Dear colleague,

Suppose you change one thing in a weakly coupled perylene diimide dimer: which way does the ratio $R=A_{00}/A_{01}$ of its first two absorption bands move, and how far? I answer for a model.

**The model.** Equivalent molecules share one excitation, which sits on molecule $j$ in the state $|j\rangle$. Each has one harmonic mode with quantum $\hbar\omega$ and Huang–Rhys factor $S$. Counting energy from the monomer 0-0 line,

$$H=\hbar\omega\sum_j\Big[b_j^\dagger b_j+|j\rangle\langle j|\big(\sqrt S\,(b_j+b_j^\dagger)+S\big)\Big]+V,\qquad V=\sum_{j\ne l}J_{jl}|j\rangle\langle l|.$$

The transition dipoles are parallel and independent of the vibrations, the aggregate is small against the wavelength, and absorption starts from the vibrational ground state. $A_{0v}$ is the area of the whole band near $v\hbar\omega$, in absorbance divided by photon energy. The coupling at zero wave number, $J_0=\sum_l J_{jl}$, equals $J$ for the dimer; it is positive for H aggregates and negative for J aggregates. I take $|J_{jl}|\ll\hbar\omega$ and work to first order in $x=J_0/\hbar\omega$.

**The ratio.** Light prepares $|D\rangle=\sum_v f_v|v\rangle$, with $f_v^2=e^{-S}S^v/v!$. Here $|v\rangle$ is the normalised in-phase sum of states with $v$ quanta on the excited molecule and none elsewhere. Transfer brings one vibrational overlap from each partner, so $\langle n|V|v\rangle=J_0f_nf_v$.

For $v\ge1$, $V$ can mix $|v\rangle$ with degenerate dark states that carry quanta on unexcited molecules. The area counts them all, being proportional to $\langle D|P_v|D\rangle$, where $P_v$ projects on the whole perturbed level. In terms of the unperturbed projectors,

$$P_v=P_v^0+\sum_{n\ne v}\frac{P_v^0VP_n^0+P_n^0VP_v^0}{(v-n)\hbar\omega}.$$

Since $P_n^0|D\rangle=f_n|n\rangle$,

$$A_{0v}\propto f_v^2(1-2xg_v),\qquad g_v=e^{-S}\sum_{n\ne v}\frac{S^n}{n!\,(n-v)}.$$

To this order $1-2xg_v=(1-xg_v)^2$, so

$$R=\frac1S\left[\frac{1-xg_0}{1-xg_1}\right]^2,\tag{1}$$

$$\ln R\simeq-\ln S-\kappa x,\qquad\kappa=2(g_0-g_1).\tag{2}$$

Every term of $g_0$ is positive. In $g_1$ the $n=0$ term is $-e^{-S}$, and for $S\le1$ the rest sum to at most $(e-2)e^{-S}$. In that range $g_1<0<g_0$ and $\kappa>0$: H coupling weakens the 0-0 band and strengthens the 0-1 band, and J coupling does the reverse.

**The reference dimer.** I assume $\hbar\omega$ = 170 meV, $S$ = 0.6 and $J=J_r$ = 10 meV, with both dipoles perpendicular to the line joining the molecules. I also assume the point-dipole law

$$J\propto\frac{\mathbf u_1\cdot\mathbf u_2-3(\mathbf u_1\cdot\mathbf e)(\mathbf u_2\cdot\mathbf e)}{d^3},$$

with unit vectors $\mathbf u_j$ along the dipoles and $\mathbf e$ along the separation $d$. All numbers below are the model's. The reference has $x_r$ = 0.0588, $g_0$ = 0.386, $g_1$ = −0.439 and $\kappa$ = 1.65. Coupling thus puts $\ln R$ below its monomer value by a deficit $\kappa x_r$ = 0.0971.

**Six changes, by reasoning from (2).**

1. *Multiply the separation by 1.25.* The coupling falls to 0.512 of its value and the deficit shrinks in proportion. $R$ rises towards $1/S$, with $\Delta\ln R$ = +0.047.

2. *Slip the molecules at fixed separation.* With the dipoles at an angle $\theta$ to $\mathbf e$, $J=J_r(1-3\cos^2\theta)$. At $\theta=\pi/4$ this is $-J_r/2$, a J dimer. $R$ rises past $1/S$, with $\Delta\ln R=\tfrac32\kappa x_r$ = +0.15.

3. *Twist one molecule by $\varphi$ about $\mathbf e$.* The dipoles are no longer parallel, and $J=J_r\cos\varphi$. In an isotropic sample the symmetric and antisymmetric states absorb with weights $(1\pm\cos\varphi)/2$ and have couplings $\pm J$. The areas are linear in the coupling, so the weighted mean $J_r\cos^2\varphi$ replaces $J_0$. At $\varphi=\pi/3$, $R$ rises, with $\Delta\ln R=\tfrac34\kappa x_r$ = +0.073.

4. *Soften the mode to an assumed 150 meV at fixed $S$ and $J$.* Closer levels mix more strongly and the deficit grows as $1/\omega$. $R$ falls, with $\Delta\ln R$ = −0.013.

5. *Raise $S$ to an assumed 0.7.* The prefactor $1/S$ changes $\ln R$ by −0.154. Meanwhile $\kappa$ drops to 1.56, which returns 0.0055. The prefactor wins and $R$ falls.

6. *Extend the dimer to a ring with nearest-neighbour coupling $J_r$.* Each molecule now has two neighbours, so $J_0=2J_r$ and the deficit doubles. $R$ falls, with $\Delta\ln R$ = −0.097.

A large ring is a periodic H chain with exciton band $2J\cos k$ and width $W=4J$. Then $J_0=W/2$, and for $S=1$ equation (1) becomes

$$R=\left[\frac{1-0.242\,W/\hbar\omega}{1+0.0736\,W/\hbar\omega}\right]^2.$$

**The same changes, by calculation.** The last column comes from diagonalising $H$ numerically, with three molecules for the ring. The monomer ratio at the reference $S$ is 1.667.

| Case | $x$ | $R$ from (1) | $\Delta\ln R$ from (1) | $R$, diagonalised |
|---|---|---|---|---|
| Reference | 0.0588 | 1.513 | 0 | 1.504 |
| 1. Separated | 0.0301 | 1.586 | +0.047 | 1.583 |
| 2. Slipped | -0.0294 | 1.750 | +0.146 | 1.747 |
| 3. Twisted | 0.0147 | 1.627 | +0.073 | 1.624 |
| 4. Softer mode | 0.0667 | 1.493 | -0.013 | 1.482 |
| 5. Larger $S$ | 0.0588 | 1.303 | -0.149 | 1.297 |
| 6. Ring | 0.1176 | 1.373 | -0.097 | 1.357 |

Both calculations confirm all six signs. Change 5 lowers $R$ more than doubling $J_0$ does, although the coupling is untouched. To read a coupling from your spectrum you therefore need the monomer ratio $1/S$ at the same $S$. Within this model and for parallel dipoles, equation (2) then gives $J_0\simeq-(\hbar\omega/\kappa)\ln(SR)$. For the twisted dimer of change 3 the same expression gives $J\cos\varphi$, so you need the twist angle as well.

The figure compares equation (1), drawn against $x$ for $S$ = 0.6 and $S$ = 0.7, with the diagonalised ratios of the table, which lie just below the curves. Five of the changes only move $R$ along the upper curve, and the slipped dimer alone, with $x<0$, rises above the monomer value. Change 5 keeps $x=x_r$ and drops to the lower curve, so the same $R$ can belong to quite different couplings if $S$ is unknown.

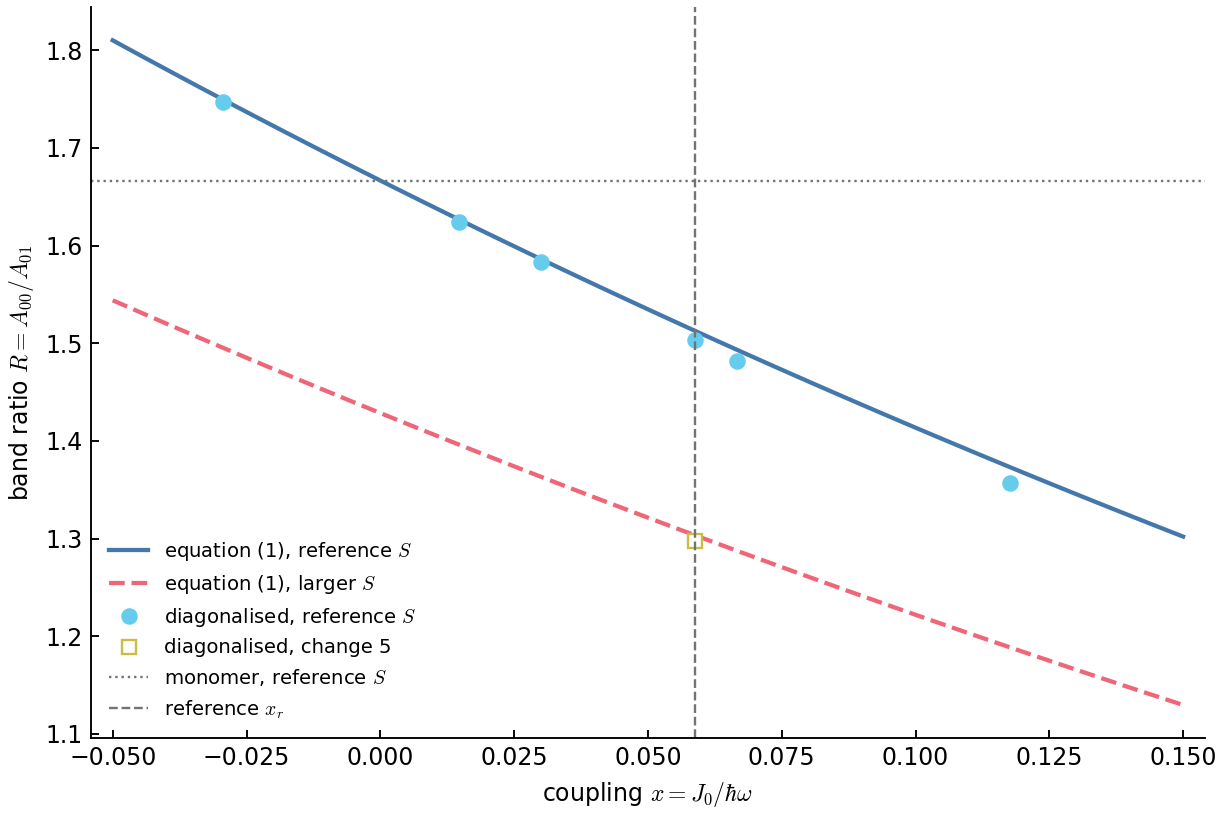

